\section*{Model and conventions}

The system is an ideal gas of electrons: mass $m$, spin $1/2$, energy $\varepsilon=q^2/2m$ at momentum $q$, no interaction and no external field. The zero of energy is an electron at rest. The volume $V$ goes to infinity at fixed number density $n$ before any limit in $T$ is taken, so sums over states become integrals. The standard pressure is $p_0=1$~atm $=$ 101325~Pa. The symbols $G$, $H$, $S$, $C_p$ denote molar quantities, and $R=N_Ak$. We want $G$, $S$ and the increment $H-H(0)$ on the isobar $p=p_0$, where $H(0)$ is the enthalpy at $T=0$ and the same pressure.

With two spin states per phase-space cell $h^3$, the number of one-electron states in a momentum shell is
\begin{equation}\label{dos}
D(\varepsilon)\,d\varepsilon=\frac{8\pi Vq^2\,dq}{h^3}=\frac{2V}{\Lambda^3}\,\frac{x^{1/2}\,dx}{\Gamma(3/2)},\qquad x=\frac{\varepsilon}{kT},\qquad \Lambda=\frac{h}{\sqrt{2\pi mkT}} .
\end{equation}
Define the Fermi--Dirac integrals, for $s>0$ and $z>0$, and one ratio of them:
\begin{equation}\label{fdef}
f_s(z)=\frac{1}{\Gamma(s)}\int_0^\infty\frac{x^{s-1}\,dx}{z^{-1}e^x+1},\qquad r(z)=\frac{f_{5/2}(z)}{f_{3/2}(z)},\qquad \eta=\ln z .
\end{equation}
The denominator depends on $x-\eta$, so an integration by parts gives
\begin{equation}\label{ladder}
\frac{df_s}{d\eta}=f_{s-1}\qquad(s>1).
\end{equation}
For $z<1$ the geometric series, integrated term by term, gives
\begin{equation}\label{small}
f_s=z-\frac{z^2}{2^s}+O(z^3),\qquad r=1+\frac{z}{2^{5/2}}+O(z^2).
\end{equation}
For $\eta\to\infty$ the Sommerfeld expansion gives
\begin{equation}\label{large}
f_s=\frac{\eta^s}{\Gamma(s+1)}\left[1+\frac{\pi^2s(s-1)}{6\eta^2}+O(\eta^{-4})\right],\qquad
\frac52\,r=\eta+\frac{\pi^2}{2\eta}+O(\eta^{-3}).
\end{equation}
By \eqref{ladder}--\eqref{large}, $f_{5/2}$ rises strictly from $0$ to $\infty$ with $z$. An equation $f_{5/2}(z)=y$ therefore has one root for each $y>0$.

\section*{Route A: the grand partition function}

\paragraph{Trace.} Let the gas exchange energy and electrons with a reservoir at temperature $T$ and chemical potential $\mu$, and put $z=e^{\mu/kT}$. Each state $i$ holds $0$ or $1$ electron and the energies add, so the trace factorises:
\begin{equation}
\Xi=\prod_i\left(1+ze^{-\varepsilon_i/kT}\right),\qquad
\ln\Xi=\frac{2V}{\Lambda^3\,\Gamma(3/2)}\int_0^\infty x^{1/2}\ln\left(1+ze^{-x}\right)dx .
\end{equation}
Integrate by parts. The boundary terms vanish, and the integral becomes $\frac23\Gamma(5/2)f_{5/2}=\Gamma(3/2)f_{5/2}$. The grand potential $\Omega=-kT\ln\Xi$ is proportional to $V$, so $p=-\partial\Omega/\partial V=-\Omega/V$:
\begin{equation}\label{pA}
p(T,\mu)=\frac{2kT}{\Lambda^3}\,f_{5/2}(z).
\end{equation}

\paragraph{Derivatives.} The Gibbs--Duhem relation reads $dp=\sigma\,dT+n\,d\mu$, with $\sigma$ the entropy per volume. The prefactor in \eqref{pA} varies as $T^{5/2}$, and $\eta=\mu/kT$. With \eqref{ladder},
\begin{equation}\label{nA}
n=\left(\frac{\partial p}{\partial\mu}\right)_T=\frac{2}{\Lambda^3}f_{3/2}(z),\qquad
\sigma=\left(\frac{\partial p}{\partial T}\right)_\mu=\frac{5p}{2T}-\frac{n\mu}{T}.
\end{equation}
Hence $p=nkT\,r$. For one component $G=N_A\mu$; further $S=N_A\sigma/n$ and $H=G+TS$. Thus
\begin{equation}\label{GSH}
G=RT\ln z,\qquad S=R\left[\frac52\,r(z)-\ln z\right],\qquad H=\frac52RT\,r(z).
\end{equation}

\paragraph{The isobar.} Setting $p=p_0$ in \eqref{pA} fixes $z$ at each temperature:
\begin{equation}\label{isobar}
f_{5/2}(z)=y,\qquad y\equiv\frac{p_0\Lambda^3}{2kT}\propto T^{-5/2}.
\end{equation}

\paragraph{Zero temperature.} As $T\to0$, $y$ and hence $\eta$ diverge. By \eqref{large}, $\eta^{5/2}/[\Gamma(7/2)\,y]\to1$, with $\Gamma(7/2)=15\sqrt\pi/8$. The temperature cancels from $kT[\Gamma(7/2)\,y]^{2/5}$, so $\mu=kT\eta$ has the finite limit
\begin{equation}\label{EF}
E_F(p_0)=kT\left[\Gamma(7/2)\,y\right]^{2/5}
=\left(\frac{15\pi^2p_0}{2}\right)^{2/5}\left(\frac{\hbar^2}{2m}\right)^{3/5}.
\end{equation}
The second part of \eqref{large} turns the entropy in \eqref{GSH} into $\pi^2R/2\eta$ at leading order, which tends to zero. Then $H=G+TS$ gives
\begin{equation}\label{H0A}
S(0)=0,\qquad H(0)=G(0)=N_AE_F(p_0).
\end{equation}
Subtracting \eqref{H0A} from the enthalpy in \eqref{GSH} gives the increment.

\section*{Route B: rate balance, momentum flux and the third law}

This route uses \eqref{dos}--\eqref{large} and nothing from Route A. It introduces no partition function and no statistical formula for the entropy.

\paragraph{Occupations.} A fixed number of electrons is weakly coupled to a heat bath at temperature $T$. Let $\nu_i$ be the mean occupation of state $i$, and take the occupations of different states as uncorrelated. A transition $i\to j$ needs $i$ filled and $j$ empty, so it occurs at the rate $w_{ij}\nu_i(1-\nu_j)$. The rate constants of a thermal bath obey
\begin{equation}\label{rates}
\frac{w_{ij}}{w_{ji}}=e^{-(\varepsilon_j-\varepsilon_i)/kT}.
\end{equation}
In equilibrium each transition balances its reverse, $w_{ij}\nu_i(1-\nu_j)=w_{ji}\nu_j(1-\nu_i)$. With \eqref{rates},
\begin{equation}
\frac{\nu_i}{1-\nu_i}\,e^{\varepsilon_i/kT}=\frac{\nu_j}{1-\nu_j}\,e^{\varepsilon_j/kT}.
\end{equation}
Let any two states, of either spin, be joined by a chain of nonzero rates. Both sides then equal one constant $\zeta$, and
\begin{equation}\label{occ}
\nu(\varepsilon)=\frac{1}{\zeta^{-1}e^{\varepsilon/kT}+1}.
\end{equation}
At this stage $\zeta$ is a normalisation constant with no thermodynamic meaning. Write $a=\ln\zeta$. Integrating $\nu$ and $\varepsilon\nu$ over \eqref{dos}, with $\Gamma(5/2)/\Gamma(3/2)=3/2$, gives the number and energy densities
\begin{equation}\label{nu}
n=\frac{2}{\Lambda^3}f_{3/2}(\zeta),\qquad u=\frac{3kT}{\Lambda^3}f_{5/2}(\zeta).
\end{equation}

\paragraph{Pressure and enthalpy.} An electron reflected specularly from a wall normal to the first axis gives it the momentum $2q_1$. Electrons of velocity component $v_1=q_1/m>0$ arrive at a rate per area equal to $v_1$ times their density, and half of all electrons move towards the wall. The distribution \eqref{occ} is isotropic, so
\begin{equation}\label{pB}
p=n\langle q_1v_1\rangle=\frac n3\left\langle\frac{q^2}{m}\right\rangle=\frac23\,u=\frac{2kT}{\Lambda^3}f_{5/2}(\zeta).
\end{equation}
The enthalpy follows from its definition as energy plus pressure times volume:
\begin{equation}\label{HB}
H=\frac{N_A(u+p)}{n}=\frac52RT\,r(\zeta).
\end{equation}

\paragraph{Zero temperature.} The ground state fills all states up to an energy $E_F$ and leaves the rest empty. Since $D\propto\varepsilon^{1/2}$, the mean energy is $\frac35E_F$. The relation $p=\frac23u$ holds for any isotropic distribution, so
\begin{equation}\label{ground}
n_0=\frac{8\pi(2mE_F)^{3/2}}{3h^3},\qquad
p_0=\frac25\,n_0E_F=\frac{16\pi(2m)^{3/2}}{15h^3}\,E_F^{5/2}.
\end{equation}
Solving for $E_F$ with $h=2\pi\hbar$ reproduces \eqref{EF}. Energy and pressure--volume term add to
\begin{equation}\label{H0B}
H(0)=N_A\left(\tfrac35E_F+\tfrac25E_F\right)=N_AE_F(p_0).
\end{equation}

\paragraph{Heat capacity.} By \eqref{pB}, $T^{5/2}f_{5/2}(\zeta)$ is constant on the isobar. Take its logarithmic differential, and differentiate $r$, using \eqref{ladder} in both:
\begin{equation}\label{path}
\frac{dT}{T}=-\frac{2\,da}{5r},\qquad
r'\equiv\frac{dr}{da}=1-\frac{f_{5/2}f_{1/2}}{f_{3/2}^2}.
\end{equation}
Differentiating \eqref{HB} along this path gives
\begin{equation}\label{Cp}
C_p=\frac52R\,r\left(1-\frac52\,r'\right)
=\frac52R\,r\left(\frac52\,\frac{f_{5/2}f_{1/2}}{f_{3/2}^2}-\frac32\right).
\end{equation}

\paragraph{Entropy.} Heat the gas reversibly at constant pressure. The Clausius relation $dS=C_p\,dT/T$, with \eqref{path} and \eqref{Cp}, becomes a total differential:
\begin{equation}
dS=-R\left(1-\frac52\,r'\right)da=R\,d\!\left(\frac52\,r-a\right).
\end{equation}
The lower limit $T\to0$ corresponds to $a\to\infty$, where $\frac52r-a\to0$ by \eqref{large}. The third law sets $S(0)=0$. Therefore
\begin{equation}\label{SB}
S=\int_0^T\frac{C_p}{T'}\,dT'=R\left[\frac52\,r(\zeta)-\ln\zeta\right],\qquad
G=H-TS=RT\ln\zeta .
\end{equation}
The last equation identifies $kT\ln\zeta$ as the chemical potential. At $p=p_0$, \eqref{pB} is the same equation for $\zeta$ as \eqref{isobar} is for $z$, and its root is unique. Hence $\zeta=z$, and \eqref{HB}, \eqref{H0B} and \eqref{SB} coincide with \eqref{GSH} and \eqref{H0A}.

\section*{Result}

With $z$ the root of $p_0=2kTf_{5/2}(z)/\Lambda^3$ and $E_F(p_0)$ from \eqref{EF},
\begin{equation}\label{result}
\begin{aligned}
G&=RT\ln z,\\
H-H(0)&=\frac52RT\,\frac{f_{5/2}(z)}{f_{3/2}(z)}-N_AE_F(p_0),\\
S&=R\left[\frac52\,\frac{f_{5/2}(z)}{f_{3/2}(z)}-\ln z\right].
\end{aligned}
\end{equation}
Define the classical gas by replacing every $f_s(z)$ with $z$ at all temperatures. Then $z=y$, $r=1$, and
\begin{equation}\label{classical}
G_{\rm cl}=RT\ln y,\qquad H_{\rm cl}=\frac52RT,\qquad H_{\rm cl}(0)=0,\qquad S_{\rm cl}=R\left(\frac52-\ln y\right).
\end{equation}

\paragraph{Values at 298.15 K and 1 atm.} The thermal wavelength is $\Lambda=4.317$~nm, so $y=0.9900$. The root of \eqref{isobar}, found from the integral \eqref{fdef}, is $z=1.1633$. There $f_{3/2}=0.8610$, $f_{1/2}=0.6637$ and $r=1.1498$. Equation \eqref{EF} gives $E_F=41.37$~meV, or $T_F\equiv E_F/k=480.1$~K.

\begin{center}
\begin{tabular}{lrr}
\hline
 & Fermi--Dirac & classical\\
\hline
$G$ (kJ/mol) & $0.375$ & $-0.025$\\
$H$ (kJ/mol) & $7.126$ & $6.197$\\
$H(0)$ (kJ/mol) & $3.992$ & $0$\\
$H-H(0)$ (kJ/mol) & $3.134$ & $6.197$\\
$S$ (J/(K mol)) & $22.64$ & $20.87$\\
$C_p$ (J/(K mol)) & $17.11$ & $20.79$\\
\hline
\end{tabular}
\end{center}

The enthalpy exceeds the classical one. The increment is nevertheless about half the classical increment, because $H(0)$ is subtracted.

\paragraph{Low temperature.} For $T\ll T_F$, $\eta\simeq T_F/T$. Equation \eqref{large} and $dH=T\,dS$ on the isobar give, at leading order,
\begin{equation}
S\simeq\frac{\pi^2}{2}R\,\frac{T}{T_F},\qquad H-H(0)\simeq\frac{\pi^2}{4}R\,\frac{T^2}{T_F}.
\end{equation}

\paragraph{High temperature.} For $y\ll1$, inverting \eqref{small} gives $\ln z=\ln y+y/2^{5/2}+O(y^2)$ and $r=1+y/2^{5/2}+O(y^2)$. Hence
\begin{equation}
H=\frac52RT\left[1+\frac{y}{2^{5/2}}+O(y^2)\right],\qquad
S=S_{\rm cl}+\frac32R\,\frac{y}{2^{5/2}}+O(y^2).
\end{equation}
Since $Ty\propto T^{-3/2}$, both $H-H_{\rm cl}$ and $S-S_{\rm cl}$ tend to zero. The increment keeps a constant offset from the classical one:
\begin{equation}\label{asym}
H-H(0)=\frac52RT-N_AE_F(p_0)+O(T^{-3/2}).
\end{equation}
The next table compares \eqref{result} with the asymptote \eqref{asym} and with $S_{\rm cl}$ at 1~atm. Enthalpies are in kJ/mol and entropies in J/(K mol).

The constant offset in \eqref{asym} appears when the increment \eqref{result} is plotted against $T$ at $p_0=1$~atm, together with its asymptote and the classical increment $\frac52RT$. The Fermi--Dirac curve starts quadratically and, beyond $T_F=480.1$~K, closes in on the asymptote from above. It therefore ends up parallel to the classical line, lower by $N_AE_F=3.992$~kJ/mol.

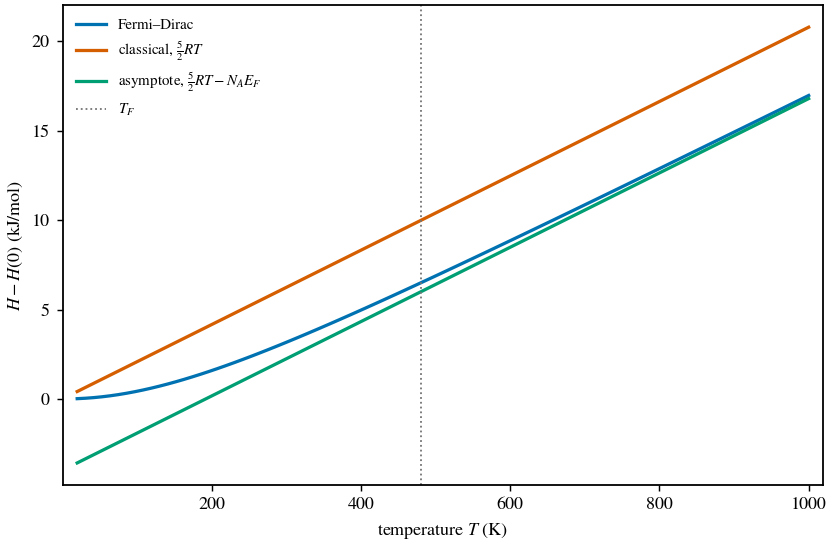

\begin{center}
\begin{tabular}{rrrrrr}
\hline
$T$ (K) & $\ln z$ & $H-H(0)$ & $\frac52RT-N_AE_F$ & $S$ & $S_{\rm cl}$\\
\hline
100 & $4.284$ & $0.430$ & $-1.913$ & $8.60$ & $-1.84$\\
298.15 & $0.151$ & $3.134$ & $2.206$ & $22.64$ & $20.87$\\
1000 & $-3.027$ & $16.969$ & $16.794$ & $46.13$ & $46.02$\\
5000 & $-7.059$ & $99.955$ & $99.939$ & $79.48$ & $79.48$\\
\hline
\end{tabular}
\end{center}

\paragraph{Ionisation.} Consider $\mathrm X\to\mathrm X^++e^-$, with ionisation energy $I$ between ground states and each species in its own standard state. Treat $\mathrm X$ and $\mathrm X^+$ as classical ideal gases, and let $\delta(T)$ be the enthalpy increment of $\mathrm X^+$ minus that of $\mathrm X$. Then
\begin{equation}
\Delta_rH=N_AI+\delta+H=N_A(I+E_F)+\delta+[H-H(0)].
\end{equation}
The Fermi--Dirac increment thus belongs with the zero-temperature reaction enthalpy $N_A(I+E_F)$. At 298.15~K the change from classical to Fermi--Dirac electrons raises $\Delta_rH$ by $H-H_{\rm cl}=0.929$~kJ/mol and $\Delta_rG$ by $RT\ln(z/y)=0.400$~kJ/mol.

\section*{What each route assumes}

\paragraph{Both routes.} The electrons are free, non-interacting and non-relativistic, with two spin states and at most one electron per state. The Coulomb energy is omitted by definition of the ideal standard state. The spectrum is the continuum \eqref{dos}, and the limit $T\to0$ is taken at fixed pressure, so $E_F$ belongs to the density $n_0$ of \eqref{ground}. Within these premises \eqref{result} holds at every $T>0$ and $p_0>0$.

\paragraph{Route A.} It assumes the grand canonical distribution and the identification of $-kT\ln\Xi$ with the grand potential. It uses extensivity, through $p=-\Omega/V$, the Gibbs--Duhem relation and $G=N_A\mu$. The meaning of $z$ is an input, and the pressure is a thermodynamic derivative. No transition mechanism or wall model enters. The vanishing of $S(0)$ is derived.

\paragraph{Route B.} It assumes a weakly coupled bath whose rates obey \eqref{rates} and connect all states, uncorrelated occupations, and detailed balance. The sizes of the rates cancel. The pressure is mechanical, the momentum flux onto a specular wall. The entropy rests on the Clausius relation and on the third law; the increment $H-H(0)$ needs neither. The relation $G=RT\ln\zeta$ is derived.

Route A therefore proves the value $S(0)=0$ that Route B assumes, and Route B obtains the link between occupation and chemical potential from which Route A starts. The agreement of \eqref{pA} with \eqref{pB} shows that the thermodynamic and the mechanical pressure of this gas are equal.